# Tetragonal d-orbital energies: a wrong derivation with fixed barycentres, and its repair

The derivation in section 2 of this page is **wrong**. It holds the barycentres of the $e_g$ and $t_{2g}$ sets fixed while an octahedron is distorted, and so it misplaces two of the three d–d bands of a tetragonal Cu²⁺ centre by $35Dt/6$. Section 1 sets up the model, and sections 3 to 6 expose the mistake, repair it and measure it.

## 1. Model and conventions

### The ligand field

The metal ion sits at the origin, and its five d orbitals share one radial function. Mixing with other shells, spin–orbit coupling and vibrations are left out. Four equal equatorial ligands lie on the $\pm x$ and $\pm y$ axes at distance $R_\mathrm{eq}$, and two equal axial ligands lie on the $\pm z$ axis at distance $R_\mathrm{ax}$, so the symmetry is $D_{4h}$. Each ligand is a point charge, and the radial function is taken to vanish beyond the nearest one.

Orbital energies $\varepsilon$ are those of an electron, and numerical energies are quoted as wavenumbers. The name $e_g$ means the pair $z^2$, $x^2-y^2$, and $t_{2g}$ means the triple $xy$, $xz$, $yz$, before and after the distortion. The *barycentre* of a set is the mean of its orbital energies, each orbital counted once.

A ligand of charge $-Ze$ at distance $R$ gives the electron a potential energy which, averaged over the radial function, is

$$
\sum_k a_k P_k(\cos\gamma), \qquad a_k=\frac{Ze^2\langle r^k\rangle}{4\pi\varepsilon_0R^{k+1}} . \tag{1}
$$

Here $P_k$ is a Legendre polynomial and $\gamma$ is the angle between the directions of electron and ligand. A product of two d functions contains spherical harmonics of ranks 0, 2 and 4, so these are the terms with matrix elements. The $k=0$ term moves all five orbitals equally and is dropped, which puts the energy zero at their mean.

The parameters are defined by

$$
Dq_\mathrm{eq}=\tfrac16a_4^\mathrm{eq},\qquad Dq_\mathrm{ax}=\tfrac16a_4^\mathrm{ax},
$$

$$
Ds=\tfrac27\left(a_2^\mathrm{eq}-a_2^\mathrm{ax}\right),\qquad Dt=\tfrac47\left(Dq_\mathrm{eq}-Dq_\mathrm{ax}\right). \tag{2}
$$

**On this page $Dq$ without a subscript means $Dq_\mathrm{eq}$.** For six equal negative charges, elongation along $z$ makes both $Ds$ and $Dt$ positive.

### The reference octahedron

Start with six ligands of the equatorial kind, all at $R_\mathrm{eq}$, and let $(n_x,n_y,n_z)$ be the unit vector towards the electron. The six $P_2$ terms cancel because $n_x^2+n_y^2+n_z^2=1$. The six $P_4$ terms add up to

$$
K_4=2\left[P_4(n_x)+P_4(n_y)+P_4(n_z)\right]=\tfrac{35}{4}\left(n_x^4+n_y^4+n_z^4-\tfrac35\right). \tag{3}
$$

The mean of $n_x^4+n_y^4+n_z^4$ is $5/7$ in an $e_g$ orbital and $11/21$ in a $t_{2g}$ orbital, so $\langle K_4\rangle$ is $1$ and $-2/3$ respectively. The octahedral potential $V_\mathrm{oct}=6Dq\,K_4$ therefore puts $e_g$ at $6Dq$ and $t_{2g}$ at $-4Dq$.

### The tetragonal term

Now replace the two ligands on the $z$ axis by the axial ones. With $u=n_z=\cos\theta$, the potential changes by

$$
\begin{aligned}
V_\mathrm{tet}&=2\left(a_2^\mathrm{ax}-a_2^\mathrm{eq}\right)P_2(u)+2\left(a_4^\mathrm{ax}-a_4^\mathrm{eq}\right)P_4(u)\\
&=-7Ds\,P_2(u)-21Dt\,P_4(u).
\end{aligned} \tag{4}
$$

The orbitals $z^2$, $x^2-y^2$, $xy$ and the pair $(xz,yz)$ belong to four different irreducible representations of $D_{4h}$, so the potential is diagonal in them. The diagonal elements of $V_\mathrm{tet}$ follow from $\langle P_k\rangle=\int_{-1}^{1}wP_k\,du\big/\int_{-1}^{1}w\,du$, where $w(u)$ is the angular density of the orbital averaged over the azimuth.

| Orbital | $w(u)$, up to a factor | $\langle P_2\rangle$ | $\langle P_4\rangle$ |
|---|---|---|---|
| $z^2$ | $(3u^2-1)^2$ | $2/7$ | $2/7$ |
| $xz$, $yz$ | $u^2(1-u^2)$ | $1/7$ | $-4/21$ |
| $xy$, $x^2-y^2$ | $(1-u^2)^2$ | $-2/7$ | $1/21$ |

### The copper centre

As a model for Cu²⁺ in K₂CuF₄ we take a $d^9$ ion in an elongated octahedron of six equal point charges that stand for fluoride ions. The geometry and the following four values are assumed, so every number on this page belongs to the model and not to the crystal:

- $R_\mathrm{eq}$ = 1.95 Å and $R_\mathrm{ax}$ = 2.25 Å;
- $Dq$ = 1000 cm⁻¹ and $a_2^\mathrm{eq}$ = 12000 cm⁻¹.

By (1), $a_2$ scales as $R^{-3}$ and $a_4$ as $R^{-5}$. Equation (2) then gives $Dq_\mathrm{ax}$ = 489 cm⁻¹, $Ds$ = 1197 cm⁻¹ and $Dt$ = 292 cm⁻¹.

A $d^9$ ion has one hole in a full shell. Its five orbital states belong to a single ${}^2D$ term and have equal electron repulsion, so the state with the hole in orbital $i$ has a constant energy minus $\varepsilon_i$. With the assumed parameters the highest orbital is $x^2-y^2$, as the table in section 6 shows, and the ground state is ${}^2B_{1g}$. The three d–d bands lie at

$$
\begin{aligned}
\nu_1&=\varepsilon_{x^2-y^2}-\varepsilon_{z^2} &&({}^2B_{1g}\to{}^2A_{1g}),\\
\nu_2&=\varepsilon_{x^2-y^2}-\varepsilon_{xy} &&({}^2B_{1g}\to{}^2B_{2g}),\\
\nu_3&=\varepsilon_{x^2-y^2}-\varepsilon_{xz} &&({}^2B_{1g}\to{}^2E_g).
\end{aligned} \tag{5}
$$

## 2. The wrong attempt

**One of the five lines below is false, and the results (W1) and (W2) are wrong.** A superscript w marks each wrong quantity.

**Line 1.** In the reference octahedron, $e_g$ lies at $6Dq$ and $t_{2g}$ at $-4Dq$.

**Line 2.** Equation (4) and the table of averages give the splitting within each set:

$$
\delta_e=\varepsilon_{x^2-y^2}-\varepsilon_{z^2}=-7Ds\left(-\tfrac27-\tfrac27\right)-21Dt\left(\tfrac1{21}-\tfrac27\right)=4Ds+5Dt,
$$

$$
\delta_t=\varepsilon_{xy}-\varepsilon_{xz}=-7Ds\left(-\tfrac27-\tfrac17\right)-21Dt\left(\tfrac1{21}+\tfrac4{21}\right)=3Ds-5Dt.
$$

**Line 3.** $V_\mathrm{tet}$ averages to zero over the sphere, so it splits each set without moving it. The $e_g$ barycentre stays at $6Dq$ and the $t_{2g}$ barycentre at $-4Dq$.

**Line 4.** The two $e_g$ orbitals lie at $\pm\delta_e/2$ from their barycentre. In $t_{2g}$, the single orbital $xy$ lies at $+2\delta_t/3$ and the pair at $-\delta_t/3$ from theirs. Hence

$$
\begin{aligned}
\varepsilon^\mathrm{w}_{x^2-y^2}&=6Dq+2Ds+\tfrac52Dt,\\
\varepsilon^\mathrm{w}_{z^2}&=6Dq-2Ds-\tfrac52Dt,\\
\varepsilon^\mathrm{w}_{xy}&=-4Dq+2Ds-\tfrac{10}3Dt,\\
\varepsilon^\mathrm{w}_{xz,yz}&=-4Dq-Ds+\tfrac53Dt.
\end{aligned} \tag{W1}
$$

**Line 5.** Inserting these into (5) gives

$$
\begin{aligned}
\nu_1^\mathrm{w}&=4Ds+5Dt,\\
\nu_2^\mathrm{w}&=10Dq+\tfrac{35}6Dt,\\
\nu_3^\mathrm{w}&=10Dq+3Ds+\tfrac56Dt.
\end{aligned} \tag{W2}
$$

The **wrong answer** for the copper model is a spectrum with bands at 6247, 11704 and 13833 cm⁻¹.

## 3. The symptom

The wrong energies pass two checks. They sum to zero over the five orbitals, and they return to $6Dq$ and $-4Dq$ when $Ds=Dt=0$.

They fail a check that uses rotation about $z$. A rotation by $45^\circ$ about this axis turns $xy$ into $x^2-y^2$, up to a sign. The same rotation leaves the potential of any charge on the $z$ axis unchanged. An axial ligand therefore shifts these two orbitals by the same amount, whatever its charge and distance. It follows that **the gap $\nu_2$ cannot depend on the axial ligands**.

Substituting the definition of $Dt$ into (W2) gives, however,

$$
\nu_2^\mathrm{w}=10Dq_\mathrm{eq}+\tfrac{10}{3}\left(Dq_\mathrm{eq}-Dq_\mathrm{ax}\right), \tag{W3}
$$

which contains $Dq_\mathrm{ax}$. To see the effect in the copper model, hold the four equatorial ligands still and pull the axial ones away. The wrong gap starts at 10000 cm⁻¹ in the regular octahedron, passes 11704 cm⁻¹ at the assumed axial distance, and tends to 13333 cm⁻¹ in the square-planar limit. Symmetry requires it to stay at the first of these values.

Pulling the axial ligands away in (W3) gives the rising curve in the plot of the gap against $R_\mathrm{ax}$, with $R_\mathrm{eq}$ = 1.95 Å and $Dq$ = 1000 cm⁻¹ held fixed. It meets the constant value $10Dq$ that symmetry requires only in the regular octahedron. The rise is steepest there, so at the assumed axial distance of 2.25 Å the error has already reached 51 % of its square-planar limit.

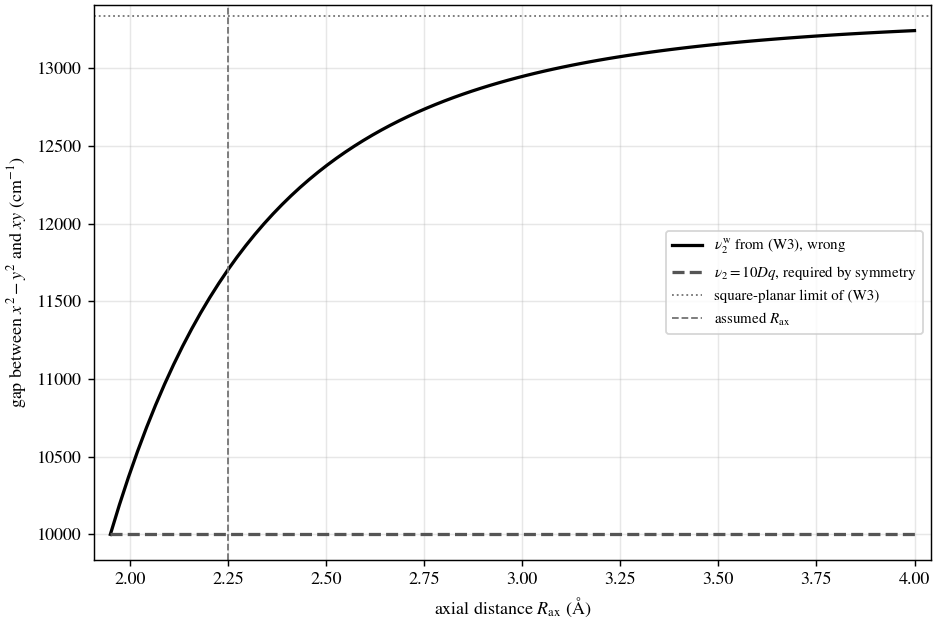

The opposite limit gives a direct contradiction. Remove the equatorial ligands, so that $Dq_\mathrm{eq}=0$ and a linear F–Cu–F unit remains. Its potential is invariant under every rotation about $z$, so $xy$ and $x^2-y^2$ are degenerate. Equation (W3) separates them by $-\tfrac{10}3Dq_\mathrm{ax}$, which is -1630 cm⁻¹ in the model.

## 4. The faulty line

**The fault is in line 3.** Its premise is true: $V_\mathrm{tet}$ averages to zero over the sphere. By Unsöld's theorem the summed density of all five d orbitals is spherical, so the five diagonal elements of $V_\mathrm{tet}$ add up to zero. If the two barycentres shift by $b_e$ and $b_t$, this says

$$
2b_e+3b_t=0. \tag{6}
$$

Line 3 replaces this single condition by the two conditions $b_e=0$ and $b_t=0$. That step does not follow, because the summed density of either set alone has cubic symmetry and is not spherical.

The cubic symmetry also lets us find the shifts. A rotation that permutes the three axes maps each set onto itself. The mean of $P_k(n_z)$ over a set is therefore equal to the mean of $P_k(n_x)$ and to that of $P_k(n_y)$. In calculating a barycentre we may thus replace $P_k(n_z)$ by its average over the three axes:

$$
\tfrac13\left[P_2(n_x)+P_2(n_y)+P_2(n_z)\right]=0,
$$

$$
\tfrac13\left[P_4(n_x)+P_4(n_y)+P_4(n_z)\right]=\tfrac16K_4 .
$$

The $Ds$ term drops out, so line 3 is right about $Ds$. The $Dt$ term leaves $-\tfrac72Dt\,K_4$, which has the same angular form as the octahedral potential. With $\langle K_4\rangle=1$ for $e_g$ and $-2/3$ for $t_{2g}$,

$$
b_e=-\tfrac72Dt,\qquad b_t=+\tfrac73Dt. \tag{7}
$$

These shifts satisfy (6), as do the zero shifts of line 3, which is why the sum over five orbitals did not reveal the mistake. For positive $Dt$ the two barycentres approach each other: weakening two of the six ligands weakens the cubic part of the field.

## 5. The mended derivation

### Orbital energies

Lines 1 and 2 stand. Line 3 becomes: the $e_g$ barycentre lies at $6Dq-\tfrac72Dt$ and the $t_{2g}$ barycentre at $-4Dq+\tfrac73Dt$. Placing the splittings about these barycentres, as in line 4, gives

$$
\boxed{\begin{aligned}
\varepsilon_{x^2-y^2}&=6Dq+2Ds-Dt,\\
\varepsilon_{z^2}&=6Dq-2Ds-6Dt,\\
\varepsilon_{xy}&=-4Dq+2Ds-Dt,\\
\varepsilon_{xz,yz}&=-4Dq-Ds+4Dt.
\end{aligned}} \tag{8}
$$

The same result follows without barycentres if $-7Ds\langle P_2\rangle-21Dt\langle P_4\rangle$ is read from the table of averages and added to each octahedral energy. Since the potential is diagonal in these orbitals, (8) holds for any size of distortion within the premises of section 1.

The bands of the $d^9$ ion are now

$$
\nu_1=4Ds+5Dt,\qquad \nu_2=10Dq,\qquad \nu_3=10Dq+3Ds-5Dt. \tag{9}
$$

Both $xy$ and $x^2-y^2$ carry the same tetragonal shift, $2Ds-Dt$. Their gap is independent of the axial ligands and vanishes for the linear unit, so the symptom is gone.

### Which Dq separates the barycentres

By (7), the distance between the barycentres is $10Dq-\tfrac{35}6Dt$. Write it as $10\overline{Dq}$, where

$$
\overline{Dq}=Dq-\tfrac7{12}Dt=\tfrac16\left(4Dq_\mathrm{eq}+2Dq_\mathrm{ax}\right). \tag{10}
$$

Thus $\overline{Dq}$ is the average over all six ligands. Replacing $Dq$ by $\overline{Dq}$ in (W1) reproduces all four energies of (8). The form (W1) is therefore valid when written with the six-ligand average, and the attempt went wrong by using it with the equatorial value.

### Substituted complexes

Equation (4) allows the axial ligands to differ in charge as well as in distance. It therefore covers *trans*-MA₄B₂, with A equatorial and B axial. In MA₅B one ligand on the $z$ axis is replaced instead of two. The even Legendre polynomials take the same value for a ligand at $+z$ as for one at $-z$, so $V_\mathrm{tet}$ is halved, provided all five A ligands keep the same distance. Equation (8) holds again, with $Ds$ and $Dt$ halved:

$$
Dt=\tfrac47\left(Dq_\mathrm{A}-Dq_\mathrm{B}\right)\ \ \text{for trans-MA}_4\text{B}_2,\qquad
Dt=\tfrac27\left(Dq_\mathrm{A}-Dq_\mathrm{B}\right)\ \ \text{for MA}_5\text{B}. \tag{11}
$$

### The 35Dt/4 band splitting

For ions with several electrons or holes we add two premises. Each octahedral state is assigned to a single strong-field configuration, and $V_\mathrm{tet}$ is treated to first order in those states. The lowest spin-allowed bands of the octahedral Tanabe–Sugano schemes are then as follows.

| Ion | Configurations | Octahedral band | Upper state in $D_{4h}$ |
|---|---|---|---|
| $d^3$ | $t_{2g}^3\to t_{2g}^2e_g^1$ | ${}^4A_{2g}\to{}^4T_{2g}$ | ${}^4B_{2g}+{}^4E_g$ |
| $d^8$ | $t_{2g}^6e_g^2\to t_{2g}^5e_g^3$ | ${}^3A_{2g}\to{}^3T_{2g}$ | ${}^3B_{2g}+{}^3E_g$ |
| low-spin $d^6$ | $t_{2g}^6\to t_{2g}^5e_g^1$ | ${}^1A_{1g}\to{}^1T_{1g}$ | ${}^1A_{2g}+{}^1E_g$ |

Consider the three one-electron promotions

$$
xy\to x^2-y^2,\qquad yz\to y^2-z^2,\qquad zx\to z^2-x^2 .
$$

They are the parts of the angular momentum operators $L_z$, $L_x$ and $L_y$ that lead from $t_{2g}$ to $e_g$, so they transform as $T_{1g}$. Acting on an $A_{2g}$ ground state they produce $T_{2g}$, and acting on $A_{1g}$ they produce $T_{1g}$. They therefore generate the three components of the upper state in each row. Cubic symmetry gives these components equal electron repulsion, and $V_\mathrm{tet}$ is diagonal in them because they behave differently under twofold rotations about the axes.

The first-order shift of each transition is $\langle V_\mathrm{tet}\rangle$ in the orbital that gains the electron minus that in the orbital that loses it. For $xy\to x^2-y^2$, the nondegenerate component, the two values are equal and the shift is zero. For the $E_g$ pair we need the normalised orbitals

$$
d_{z^2-x^2}=\tfrac{\sqrt3}{2}d_{z^2}-\tfrac12d_{x^2-y^2},\qquad
d_{y^2-z^2}=-\tfrac{\sqrt3}{2}d_{z^2}-\tfrac12d_{x^2-y^2}.
$$

Each has weight $3/4$ on $z^2$ and $1/4$ on $x^2-y^2$, so the shift is

$$
\tfrac34(-2Ds-6Dt)+\tfrac14(2Ds-Dt)-(-Ds+4Dt)=-\tfrac{35}{4}Dt .
$$

The $Ds$ terms cancel, and to first order the band splits by

$$
\boxed{E(B_{2g}\text{ or }A_{2g})-E(E_g)=\tfrac{35}{4}Dt.} \tag{12}
$$

For positive $Dt$ the degenerate component is the lower one. By (11), the splitting is $5(Dq_\mathrm{A}-Dq_\mathrm{B})$ for *trans*-MA₄B₂ and half of that for MA₅B, whose $C_{4v}$ labels carry no subscript $g$.

The wrong energies (W1) would shift the two components by $+\tfrac{35}6Dt$ and $-\tfrac{35}{12}Dt$. Both positions are then too high by $\tfrac{35}6Dt$, but their difference is still $\tfrac{35}4Dt$. Obtaining the splitting (12) is therefore no proof that the barycentres were handled correctly.

## 6. Size of the error in the copper model

### Predicting bands from parameters

Subtracting (8) from (W1) shows that the attempt puts both $e_g$ orbitals too high by $\tfrac72Dt$ and all three $t_{2g}$ orbitals too low by $\tfrac73Dt$. Differences within a set are unaffected. Every transition between the sets is too high by

$$
\tfrac72Dt+\tfrac73Dt=\tfrac{35}{6}Dt. \tag{13}
$$

The table lists the values for the model in cm⁻¹, each rounded separately.

| Quantity | Wrong | Correct | Wrong minus correct |
|---|---|---|---|
| $\varepsilon_{x^2-y^2}$ | 9123 | 8101 | 1022 |
| $\varepsilon_{z^2}$ | 2877 | 1854 | 1022 |
| $\varepsilon_{xy}$ | -2580 | -1899 | -681 |
| $\varepsilon_{xz,yz}$ | -4710 | -4029 | -681 |
| $\nu_1$ | 6247 | 6247 | 0 |
| $\nu_2$ | 11704 | 10000 | 1704 |
| $\nu_3$ | 13833 | 12130 | 1704 |

The error of 1704 cm⁻¹ is 17.0 % of $\nu_2$ and 14.0 % of $\nu_3$. The separation of these two bands is $3Ds-5Dt$ = 2130 cm⁻¹ in both treatments. This $d^9$ splitting contains $Ds$, so equation (12) does not apply to it.

For six equal charges, the relative error in $\nu_2$ is fixed by the ratio of the two distances:

$$
\frac{\nu_2^\mathrm{w}-\nu_2}{\nu_2}=\frac13\left[1-\left(\frac{R_\mathrm{eq}}{R_\mathrm{ax}}\right)^5\right]. \tag{14}
$$

It is independent of the assumed $Dq$ and $a_2^\mathrm{eq}$. For a small fractional elongation $\eta=R_\mathrm{ax}/R_\mathrm{eq}-1$ its leading term is $5\eta/3$, so the error is of the same order in the distortion as the tetragonal splittings. In the square-planar limit it reaches $1/3$.

### Extracting parameters from bands

Now treat the three correct bands of the model as data and solve for the parameters. Equations (9) and (W2) both give

$$
Ds=\tfrac17\left(\nu_1+\nu_3-\nu_2\right),\qquad Dt=\tfrac1{35}\left[3\nu_1-4(\nu_3-\nu_2)\right],
$$

so these two parameters survive the slip. The third does not. Equation (9) gives $Dq=\nu_2/10$, whereas (W2) gives $\nu_2/10-\tfrac7{12}Dt$, which is $\overline{Dq}$ under the wrong name. The wrong formulas reproduce all three bands with this value, so the quality of the fit gives no warning.

The wrong analysis reports $Dq_\mathrm{eq}$ = 830 cm⁻¹ instead of 1000 cm⁻¹. Through $Dq_\mathrm{ax}=Dq_\mathrm{eq}-\tfrac74Dt$ it then reports $Dq_\mathrm{ax}$ = 319 cm⁻¹ instead of 489 cm⁻¹. With $R_\mathrm{eq}$ known, the relation $R_\mathrm{ax}=R_\mathrm{eq}\left(Dq_\mathrm{eq}/Dq_\mathrm{ax}\right)^{1/5}$ turns these values into an axial distance of 2.36 Å instead of 2.25 Å. The inferred elongation $R_\mathrm{ax}-R_\mathrm{eq}$ is 0.41 Å instead of 0.30 Å, too large by 37 %.